Dear colleague,

Retardance in your illuminator does two things to a linearly polarised ray: it moves part of the intensity into the orthogonal polarisation, and it shifts the phase of the field that stays in the intended one. I derive both effects below as functions of the retardance and of the direction of its axis, average them over random axes, and carry them into a two-beam image. I then put in the numbers for 10 nm of retardance in fused silica optics at 193 nm.

I start from four premises. First, the light is monochromatic, with vacuum wavelength λ and angular frequency ω, and each ray is treated as a plane wave travelling along its own z axis. In a medium of index n the physical field is the real part of E exp[i(2πnz/λ − ωt)], so a longer optical path adds a positive phase. The Jones vector E is the column of the two transverse amplitudes (Ex, Ey), and I use units in which the intensity is |Ex|² + |Ey|².

Second, the ray enters with unit intensity and is polarised along x, so that E = (1, 0). I call x the preferred state. The polarisation purity P is the fraction of the outgoing intensity in the preferred state, and the leakage ε is the fraction polarised along y.

Third, the optic acts on the ray as a linear retarder. It has two perpendicular linear eigenpolarisations, whose directions stay fixed along the ray, and it transmits them without loss and without mixing them. Over a path of length L the fast one sees the index n₁ and the slow one sees the index n₂ ≥ n₁. Surface reflections and any sideways separation of the two waves are left out of the model. The fast axis makes the angle φ with x, counted from x towards y. The retardance Γ is the difference of the two optical paths, and the phase delay δ is the corresponding angle in radians:

  Γ = (n₂ − n₁)L,  δ = 2πΓ/λ.  (1)

Fourth, the retardance is less than half a wave, so that 0 ≤ δ < π.

To speak of a phase error I need a reference, and I take the phase that an isotropic plate of the mean index would give, ψ = π(n₁ + n₂)L/λ. The fast wave then acquires the phase 2πn₁L/λ = ψ − δ/2, and the slow wave acquires ψ + δ/2. Every phase error below is counted from ψ.

The first step is to find the matrix of the retarder. The unit vectors along the fast and slow axes are u = (cos φ, sin φ) and v = (−sin φ, cos φ). Any incoming field splits as E = u(u·E) + v(v·E), and by the third premise each part is multiplied by its own phase factor. The outgoing field is therefore exp(iψ) J E, with

  J = exp(−iδ/2) uuᵀ + exp(+iδ/2) vvᵀ,  (2)

where ᵀ denotes the transpose. The matrix uuᵀ has the diagonal entries cos²φ and sin²φ, and both of its off-diagonal entries are sin φ cos φ. With the double-angle formulas this becomes uuᵀ = (I + M)/2, and in the same way vvᵀ = (I − M)/2. Here I is the unit matrix, and M is the real symmetric matrix with first row (cos 2φ, sin 2φ) and second row (sin 2φ, −cos 2φ). Inserting these into (2) and combining the exponentials gives

  J = cos(δ/2) I − i sin(δ/2) M.  (3)

Since cos²2φ + sin²2φ = 1, we have M² = I. The product of J with its conjugate transpose is then [cos²(δ/2) + sin²(δ/2)] I = I, because the two cross terms cancel. Thus J is unitary, and the outgoing intensity equals the incoming one.

Now let J act on your input (1, 0). The result is the first column of J, whose entries I call a for the preferred field and b for the orthogonal field:

  a = cos(δ/2) − i sin(δ/2) cos 2φ,
  b = −i sin(δ/2) sin 2φ.  (4)

The total intensity is 1, so the leakage is |b|² and the purity is |a|². Taking the squared moduli, and using cos²2φ = 1 − sin²2φ in the second of them, I obtain

  ε = sin²(δ/2) sin²2φ,  (5)

  P = cos²(δ/2) + sin²(δ/2) cos²2φ = 1 − sin²(δ/2) sin²2φ.  (6)

The leakage vanishes at φ = 0 and φ = π/2, where the input is an eigenpolarisation. It is greatest at φ = π/4 and φ = 3π/4, where the input divides equally between the two axes, and there it equals sin²(δ/2). The purity therefore lies between cos²(δ/2) and 1. For small δ, expansion of the sine gives ε = (δ²/4) sin²2φ plus terms of order δ⁴, so the loss of purity is of second order in the retardance.

If you rotate the retarder about the ray between crossed ideal polarisers, the transmitted fraction is (5). Its maximum gives you sin²(δ/2), and by the fourth premise this fixes δ. Its zeros give you the directions of the two axes. They do not tell you which axis is the fast one, because (5) is unchanged when φ is replaced by φ + π/2.

The next step is the phase of the preferred field. Write a = √P exp(iθ). By the fourth premise the real part of a, which is cos(δ/2), is positive, so θ can be taken between −π/2 and π/2. It is then the principal arctangent of the imaginary part divided by the real part:

  θ = −arctan[tan(δ/2) cos 2φ].  (7)

At φ = 0 this gives θ = −δ/2, the phase advance of the fast wave, and at φ = π/2 it gives θ = +δ/2, the phase lag of the slow wave. The arctangent is an increasing function and |cos 2φ| ≤ 1, so |θ| ≤ δ/2 for every axis. For an input along y the transmitted y field is the lower right entry of J, which is the complex conjugate of a, and its phase is −θ. The phase difference between the x result and the y result is 2θ, whatever reference is chosen for the common phase.

To obtain the small-delay form together with a bound on its error, I differentiate (7) with respect to δ at fixed φ. The chain rule gives

  dθ/dδ = −(1/2) cos 2φ / {cos²(δ/2) [1 + tan²(δ/2) cos²2φ]}.

The denominator multiplies out to cos²(δ/2) + sin²(δ/2) cos²2φ, which is P by (6). Since θ = 0 at δ = 0, integration yields

  θ = −(1/2) cos 2φ ∫ dt/P(t),  t from 0 to δ,  (8)

where P(t) is (6) with t in place of δ. For small t we have 1/P(t) = 1 + (t²/4) sin²2φ plus terms of order t⁴. Integrating term by term gives

  θ = −(δ/2) cos 2φ − (δ³/24) cos 2φ sin²2φ + O(δ⁵).  (9)

To first order, then, the preferred field acquires a phase of magnitude (δ/2)|cos 2φ|. Expressed as an optical path, the phase error is W = λθ/(2π), and by (1) its first-order value is

  W ≈ −(Γ/2) cos 2φ.  (10)

The bound follows from the same integral. For 0 ≤ t ≤ δ < π the function sin²(t/2) increases with t, so P(t) lies between its final value P and 1. The integrand of (8) therefore lies between 1 and 1/P, and

  (δ/2)|cos 2φ| ≤ |θ| ≤ (δ/2)|cos 2φ|/P.  (11)

The true magnitude thus exceeds the first-order one by a fraction of at most 1/P − 1. Because P ≥ cos²(δ/2), this fraction is at most tan²(δ/2) for every axis.

Leakage and phase error are tied to each other. The real part of a is √P cos θ by the definition of θ, and it is cos(δ/2) by (4). Squaring both expressions gives

  (1 − ε) cos²θ = cos²(δ/2).  (12)

Expanded to second order in δ, this reads ε + θ² ≈ δ²/4. For a nonzero delay, (12) rules out having ε = 0 and θ = 0 together. If you align an axis with the input, you remove the leakage and have the greatest phase error. If you set the axes at π/4 to the input, you remove the phase error and have the greatest leakage.

The leakage ε from (5) and the squared phase error θ² from (7) are plotted with their sum against the angle φ of the fast axis, for your Γ = 10 nm at λ = 193 nm. Each is greatest where the other vanishes. Their sum stays within 0.9 % of δ²/4 = 0.0265, so turning the axis only exchanges one error for the other.

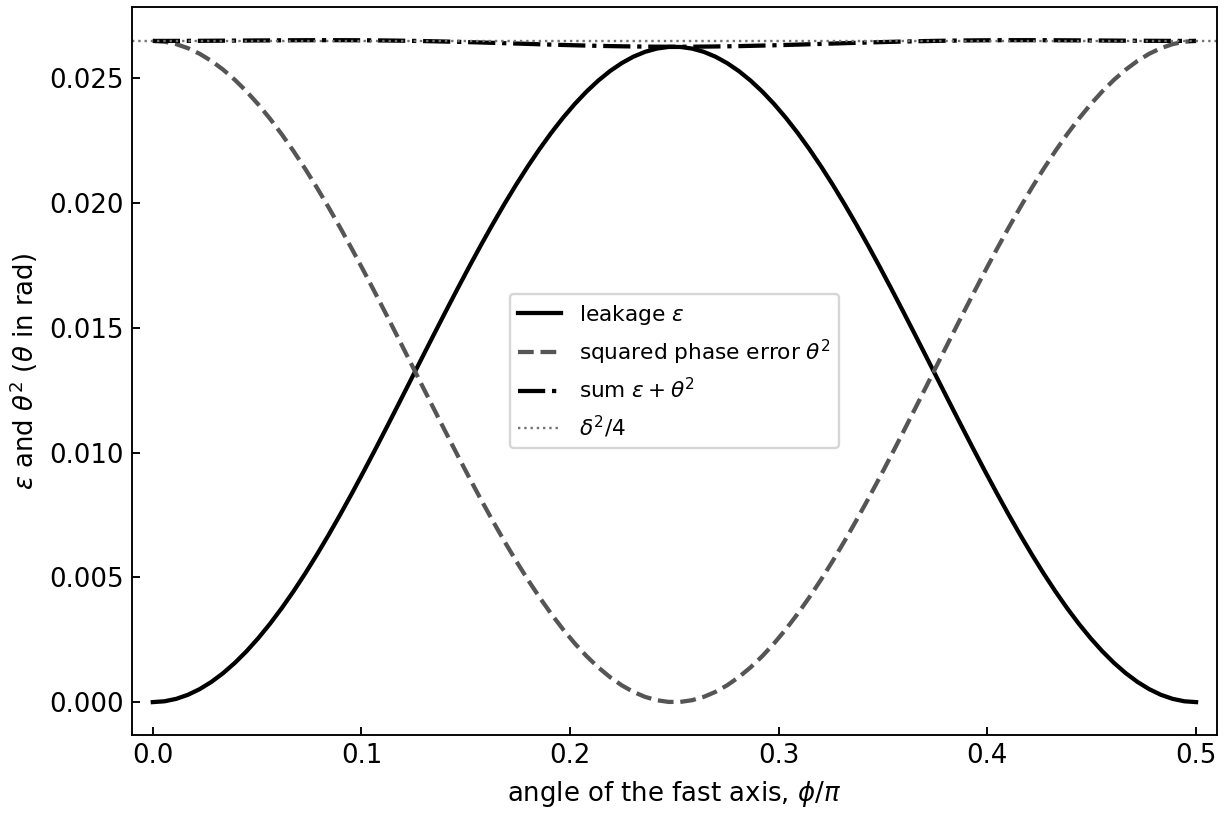

For the average over random axes I add a fifth premise. The beam consists of mutually incoherent rays of equal intensity, each of which passes through one retarder of the same delay δ, and the angle φ is distributed uniformly between 0 and π over these rays. The mean ⟨f⟩ of a quantity f is then 1/π times its integral over φ from 0 to π. Since sin²2φ = (1 − cos 4φ)/2, and cos 4φ integrates to zero over this interval, ⟨sin²2φ⟩ = 1/2. Incoherent rays add in intensity, so (5) and (6) give

  ⟨ε⟩ = (1/2) sin²(δ/2),
  ⟨P⟩ = 1 − (1/2) sin²(δ/2).  (13)

The one property of the distribution used here is ⟨cos 4φ⟩ = 0, so (13) holds for any distribution of axes that has this property. For small δ the mean leakage is δ²/8 to leading order, which by (1) is π²Γ²/(2λ²).

The mean phase error is zero, because the replacement of φ by φ + π/2 reverses the sign of (7) and leaves the uniform distribution of axes unchanged. Its spread follows from (9) and ⟨cos²2φ⟩ = 1/2. To leading order ⟨θ²⟩ = δ²/8, which equals the mean leakage to the same order. The root-mean-square (rms) values are

  θ(rms) ≈ δ/(2√2),  W(rms) ≈ Γ/(2√2).  (14)

Squaring and averaging (11) shows that the true rms values exceed these by a fraction of at most tan²(δ/2).

The purity is to be distinguished from the degree of polarisation D. I define D through the coherency matrix, with first row (⟨|a|²⟩, ⟨ab*⟩) and second row (⟨a*b⟩, ⟨|b|²⟩), where the star denotes complex conjugation: D is the difference of its larger and smaller eigenvalues divided by their sum. For a single ray no average is taken, the determinant is |a|²|b|² − |ab*|² = 0, and D = 1. A single ray thus stays fully polarised even when its purity is below 1. For the beam I need the mean of

  ab* = (1/2) sin²(δ/2) sin 4φ + (i/2) sin δ sin 2φ,  (15)

which follows from (4). Both terms average to zero under the fifth premise, so the coherency matrix is diagonal, with the eigenvalues ⟨P⟩ and ⟨ε⟩. Their sum is 1, and their difference is

  D = 1 − sin²(δ/2) = cos²(δ/2).  (16)

You can turn (5) and (13) into limits on the retardance. Let η, with 0 < η < 1/2, be the largest leakage you allow. Since δ/2 = πΓ/λ, and the sine increases over the range of the fourth premise, the conditions are

  Γ ≤ (λ/π) arcsin √η  for every axis,
  Γ ≤ (λ/π) arcsin √(2η)  for the mean over random axes.  (17)

To carry these results into an image I add a sixth premise. Each ray of the illuminator lights the mask as one plane wave, with a single value of δ and of φ over the field considered, and the mask and the projection lens respond linearly to the field. Let F and G be the vector fields at an image point produced by unit illumination polarised along x and along y. The ray then produces the field exp(iψ)(aF + bG), whose intensity is

  S = P|F|² + ε|G|² + 2 Re(ab* F·G*).  (18)

The common phase ψ has dropped out, and θ enters through the product ab* alone. By (15) the mean of that product is zero, so the last term cancels for a set of rays with random axes that share the same F and G.

As a definite image, take two plane waves of equal amplitude that meet in a uniform lossless medium of wavenumber k. With z now along the lens axis, their directions are (0, sin α, cos α) and (0, −sin α, cos α). I assume that the mask and lens pass both polarisations with equal amplitude and phase. The x component stays along x in both waves, and the y component turns to remain transverse, along (0, cos α, −sin α) in the first wave and (0, cos α, sin α) in the second. In the plane z = 0 the waves carry the factors exp(iq) and exp(−iq), with q = ky sin α. Adding them, each with amplitude 1/√2, gives

  F = √2 (cos q, 0, 0),
  G = √2 (0, cos α cos q, −i sin α sin q).

Hence F·G* = 0, |F|² = 1 + cos 2q and |G|² = 1 + cos 2α cos 2q. Substitution in (18) gives S = 1 + (P + ε cos 2α) cos 2q. With P = 1 − ε and 1 − cos 2α = 2 sin²α, the contrast V, defined as the difference of the maximum and minimum intensities divided by their sum, is

  V = 1 − 2ε sin²α  (19)

for ε ≤ 1/2. The intensity S is linear in ε, so for rays with random axes that share this pair of directions you replace ε by ⟨ε⟩. In this image the leakage lowers the contrast, while the phase θ, which both waves inherit from the same illuminating ray, leaves the fringes where they are.

The phase error does move fringes if two mutually coherent waves pass through retarders of the same nonzero delay with different values of cos 2φ. By (7) their preferred fields then have different phases θ₁ and θ₂, and the interference term of these fields is proportional to cos(2q + θ₁ − θ₂). The fringes of the preferred state shift by |θ₁ − θ₂|/(2π) of a period. Since each phase is at most δ/2 in magnitude, the shift is at most Γ/λ of a period.

Here, finally, are the numbers for your fused silica illuminator optics, with Γ = 10 nm and λ = 193 nm. I model the optics as one linear retarder for each ray and assume uniformly random axes, so the averages below belong to that model. Equation (1) gives δ = 0.3256 rad, within the range of the fourth premise. The leakage from (5) and the path error from (7), with the first-order value (10) in brackets, are:

  φ = 0: ε = 0, W = -5.000 nm (-5.000 nm)
  φ = π/12: ε = 0.66 %, W = -4.340 nm (-4.330 nm)
  φ = π/8: ε = 1.31 %, W = -3.551 nm (-3.536 nm)
  φ = π/6: ε = 1.97 %, W = -2.517 nm (-2.500 nm)
  φ = π/4: ε = 2.63 %, W = 0 (0)

From π/4 to π/2 the leakages repeat in reverse order and the path errors repeat with the opposite sign. The greatest phase error has the magnitude 0.163 rad. The rms path error, found by averaging the square of (7) numerically, is 3.543 nm, against 3.536 nm from (14). The excess of 0.22 % lies within the bound tan²(δ/2) = 2.7 %.

The purity is 97.37 % for the worst axis. Over random axes the mean leakage is 1.31 %, the mean purity is 98.69 %, and the degree of polarisation is 0.9737. For an assumed two-beam geometry with sin α = 0.8, equation (19) lowers the contrast from 1 to 0.983 for random axes and to 0.966 for the worst axis. For an assumed leakage allowance of η = 1 %, equation (17) permits a retardance of 6.15 nm if every axis must pass and 8.72 nm if the mean must pass, and your 10 nm exceeds both limits.